# The bottleneck law for etching silicon with O₂, trimethylaluminium and HF

**Student:** Three doses per cycle, three capacities $a$, $b$, $c$. You say silicon etches at the smallest one. But if oxidation is fast, O₂ keeps consuming silicon whatever the later steps do. Why isn't the answer $a$?

**Lecturer:** It is $a$ if oxidation never slows. The law needs layers that limit their own formation, so let's fix the bookkeeping first. The model reactions are

$$\mathrm{Si+O_2\to SiO_2}$$
$$\mathrm{3\,SiO_2+4\,Al(CH_3)_3\to 2\,Al_2O_3+3\,Si(CH_3)_4}$$
$$\mathrm{Al_2O_3+6\,HF\to 2\,AlF_3+3\,H_2O}$$

One silicon equivalent is one SiO₂ or, after conversion, $\tfrac23$ Al₂O₃. It counts as removed once fluorinated. We take the fluoride to leave completely in the next trimethylaluminium dose, and to hinder no other step.

Let $X$ and $Y$ be the oxide and alumina left at the end of a cycle, in equivalents per area. Starting from these, the next cycle does this:

- O₂ oxidises $F(X)$, leaving $p=X+F(X)$ of oxide.
- Trimethylaluminium converts $u=\min(G(Y),\,p)$.
- HF removes $w=\min(c,\,Y+u)$.

The capacities $a=F(0)$, $b=G(0)$ and $c$ are positive, and $m=\min(a,b,c)$. The premises are:

1. $F$ and $G$ are continuous, never increase with thickness, and tend to zero for thick layers.
2. $X+F(X)$ and $Y+G(Y)$ never decrease with thickness.
3. The surface starts bare: $X_0=Y_0=0$.

The claim is that the long-run recession of the silicon surface per cycle is

$$\boxed{\mathrm{EPC}=\frac{\min(a,b,c)}{n_{\rm Si}}}$$

where $n_{\rm Si}$ is the number of silicon atoms per volume.

**Student:** Premise 2 looks smuggled in.

**Lecturer:** It says that a layer which starts a dose thicker does not end it thinner. If growth within a dose obeys $dx/dt=r(x)$ with smooth $r$, two solutions cannot cross, so the premise follows.

Without it the law can fail. Suppose a bare surface oxidises by $a$, but any leftover oxide blocks oxidation entirely. Take $a/2<b<a$ and $c\ge b$. One cycle converts $b$ and leaves $a-b$; the next converts that remainder and grows nothing. The mean is $a/2$, which is less than $b$.

## First derivation: counting atoms

**Student:** Then show me the law without assuming a steady state.

**Lecturer:** Bound each cycle from below. Premise 2 gives $p\ge F(0)=a$ and $Y+G(Y)\ge b$. Hence

$$Y+u=\min\bigl(Y+G(Y),\,Y+p\bigr)\ge\min(a,b),$$

and so $w\ge\min(a,b,c)=m$ in every cycle.

Now bound the total from above. After $N$ cycles from a bare surface, the amount removed cannot exceed the amount converted, which is at most $Nb$. Nor can it exceed the amount oxidised, at most $Na$, or the removal capacity, $Nc$. The total removed is therefore at most $Nm$. Since each cycle removes at least $m$, each removes exactly $m$.

**Student:** That's removal of product. I asked about silicon.

**Lecturer:** Let $S_N$ be the silicon oxidised in $N$ cycles. Conservation gives

$$S_N=Nm+X_N+Y_N .$$

We need the two layers to stay bounded. Because $F$ and $G$ tend to zero and $m>0$, there are thicknesses $x_1$, $y_1$ beyond which $F\le m$ and $G\le m$.

The alumina changes by $u-m\le G(Y)-m$ per cycle. It cannot grow once $Y\ge y_1$, and from below $y_1$ it gains less than $b$. So $Y_n\le y_1+b$.

The sum $Z=X+Y$ changes by $F(X)-m$. It cannot grow when $X\ge x_1$. When $X<x_1$, we have $Z<x_1+y_1+b$, and one cycle adds less than $a$. So $Z_n\le B$ with $B=x_1+y_1+a+b$, and

$$m\le\frac{S_N}{N}\le m+\frac{B}{N}.$$

Letting $N\to\infty$ and dividing by $n_{\rm Si}$ gives the law.

**Student:** And if the capacities don't depend on thickness at all?

**Lecturer:** Then $F=a$ and $G=b$ throughout. The removal argument still holds, so $m$ equivalents leave per cycle. But silicon is oxidised at $a$ per cycle, so if $a>m$ the buffered stack gains $a-m$ per cycle without bound. Your objection describes that case.

## Second derivation: a monotone map and its fixed point

**Student:** The counting never tells me what the layers settle to.

**Lecturer:** So treat a cycle as a map from $(X,Y)$ to

$$X'=\max\bigl(0,\,X+F(X)-G(Y)\bigr),\qquad Y'=\max\bigl(0,\,Y+u-c\bigr).$$

By premises 1 and 2, neither $X'$ nor $Y'$ decreases when $X$ or $Y$ increases. For $Y'$, use $Y+u=\min(Y+G(Y),\,Y+X+F(X))$. The map preserves order.

The first cycle cannot make a layer thinner than zero, so $(X_1,Y_1)\ge(X_0,Y_0)$ in both components. Applying the map repeatedly preserves this inequality, so both layers never shrink from one cycle to the next.

**Student:** They might grow forever.

**Lecturer:** They have a ceiling. By continuity, choose $\hat x$ and $\hat y$ with $F(\hat x)=G(\hat y)=m$. Starting there, $u=m$, so $X'=\hat x$ and $Y'=\max(0,\hat y+m-c)\le\hat y$. The bare surface lies below $(\hat x,\hat y)$, and order preservation keeps all its successors below it. A bounded sequence that never decreases converges, and by continuity its limit $(X,Y)$ is a fixed point.

At the fixed point all three steps process the same amount $J$:

$$J=F(X)\le a,\qquad J=u\le G(Y)\le b,\qquad J=w\le c .$$

Now go through the possibilities:

- If $Y>0$, HF did not exhaust the alumina, so $J=c$.
- If $Y=0$ and $X>0$, conversion did not exhaust the oxide, so $J=G(0)=b$.
- If $X=Y=0$, then $J=F(0)=a$.

So $J$ is one of the three capacities and exceeds none of them: $J=\min(a,b,c)$. The silicon oxidised per cycle, $F(X_n)$, converges to $J$, and so does its running mean. Division by $n_{\rm Si}$ gives the law again.

**Student:** Does just the layer before the bottleneck thicken?

**Lecturer:** If conversion is the strict bottleneck, yes: $Y=0$, while $F(X)=b<a$ forces $X>0$. If fluorination is the strict bottleneck, $J=c$ forces $Y>0$. But $F(X)=c<a$ also forces $X>0$, and unexhausted oxide then requires $G(Y)=c$. Both upstream layers thicken until their formation slows to $c$.

## What each route assumes

**Student:** Which premises did each proof use?

**Lecturer:** Both use the bare start, premise 2, and the bounds $F\le a$ and $G\le b$.

- **Counting** also needs $F$ and $G$ to fall to $m$ or below for all sufficiently thick layers. It uses neither continuity nor a steady decrease, and it bounds the error after finitely many cycles.
- **The monotone map** also needs continuity, a $G$ that never increases, and thicknesses at which $F$ and $G$ equal $m$. In return it proves convergence and gives the conditions for the final layers.

## A conversion-limited model

**Student:** Put numbers in.

**Lecturer:** Take a model silicon crystal with an assumed density $n_{\rm Si}$ of 5 × 10²² cm⁻³. The assumed capacities are $a$ = 6 × 10¹⁴ cm⁻², $b$ = 2 × 10¹⁴ cm⁻² and $c$ = 4 × 10¹⁴ cm⁻². Let oxide grow during a dose as $dx/dt=k\,e^{-x/L}$, with constant $k$ and an assumed $L$ of 2 × 10¹⁵ cm⁻².

Then $e^{x/L}$ rises at a constant rate, so each dose adds the same amount, $A=e^{a/L}-1$. This gives

$$F(X)=L\ln\!\left(1+A\,e^{-X/L}\right).$$

Here $b$ is smallest. Each cycle converts $b$ and HF clears all the alumina. With $q=e^{-b/L}$ and $E_n=e^{X_n/L}$,

$$E_{n+1}=q\,(E_n+A),\qquad E_0=1,$$

$$E_N=q^N+A\,q\,\frac{1-q^N}{1-q}.$$

Since $0<q<1$, the oxide left after each cycle tends to

$$X_\infty=L\ln\frac{e^{a/L}-1}{e^{b/L}-1}.$$

| Quantity in the model | Value |
|---|---|
| Long-run silicon recession per cycle | 0.0400 nm |
| Recession in cycle 100 | 0.0400 nm |
| Mean recession over the first 100 cycles | 0.0448 nm |
| Final residual oxide $X_\infty$ | 2.40 × 10¹⁵ cm⁻² |
| Silicon thickness consumed to form that oxide | 0.481 nm |
| Recession per cycle if oxidation never slowed | 0.120 nm |

**Student:** The mean is above the law's value even though the last cycle agrees with it.

**Lecturer:** The mean includes the silicon spent on building the residual oxide. That contributes $X_N/(N n_{\rm Si})$, which tends to zero because $X_N$ stays bounded. What remains is $b/n_{\rm Si}$, the bottleneck's share.

The recession in cycle $N$ falls from 0.120 nm in the first cycle towards the law's value of 0.0400 nm, and the mean over the first $N$ cycles follows more slowly. Both are plotted against $N$ for $a$ = 6 × 10¹⁴ cm⁻², $b$ = 2 × 10¹⁴ cm⁻², $c$ = 4 × 10¹⁴ cm⁻² and $L$ = 2 × 10¹⁵ cm⁻², with the law's value as a horizontal line. The height of the mean above that line is the residual-oxide share $X_N/(N n_{\rm Si})$, which is largest after the first cycle and shrinks from then on.

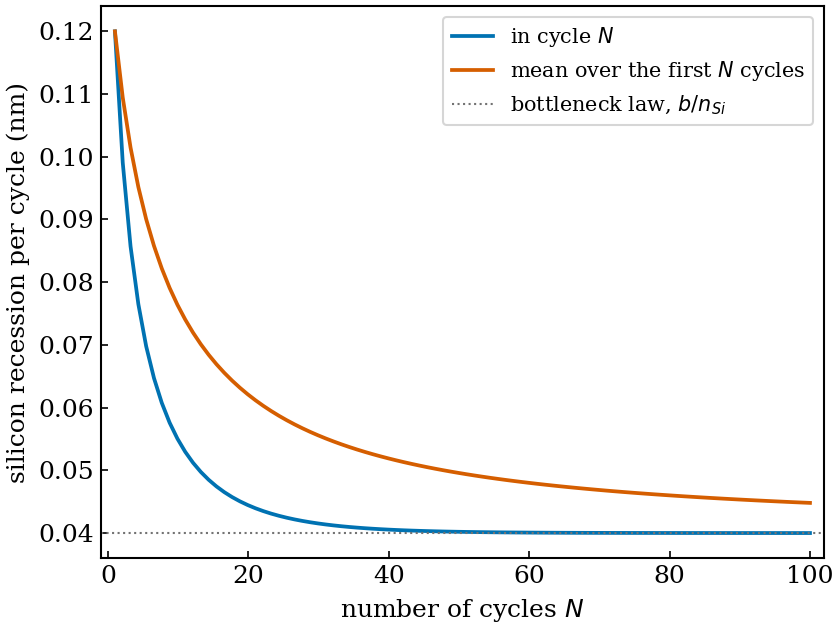

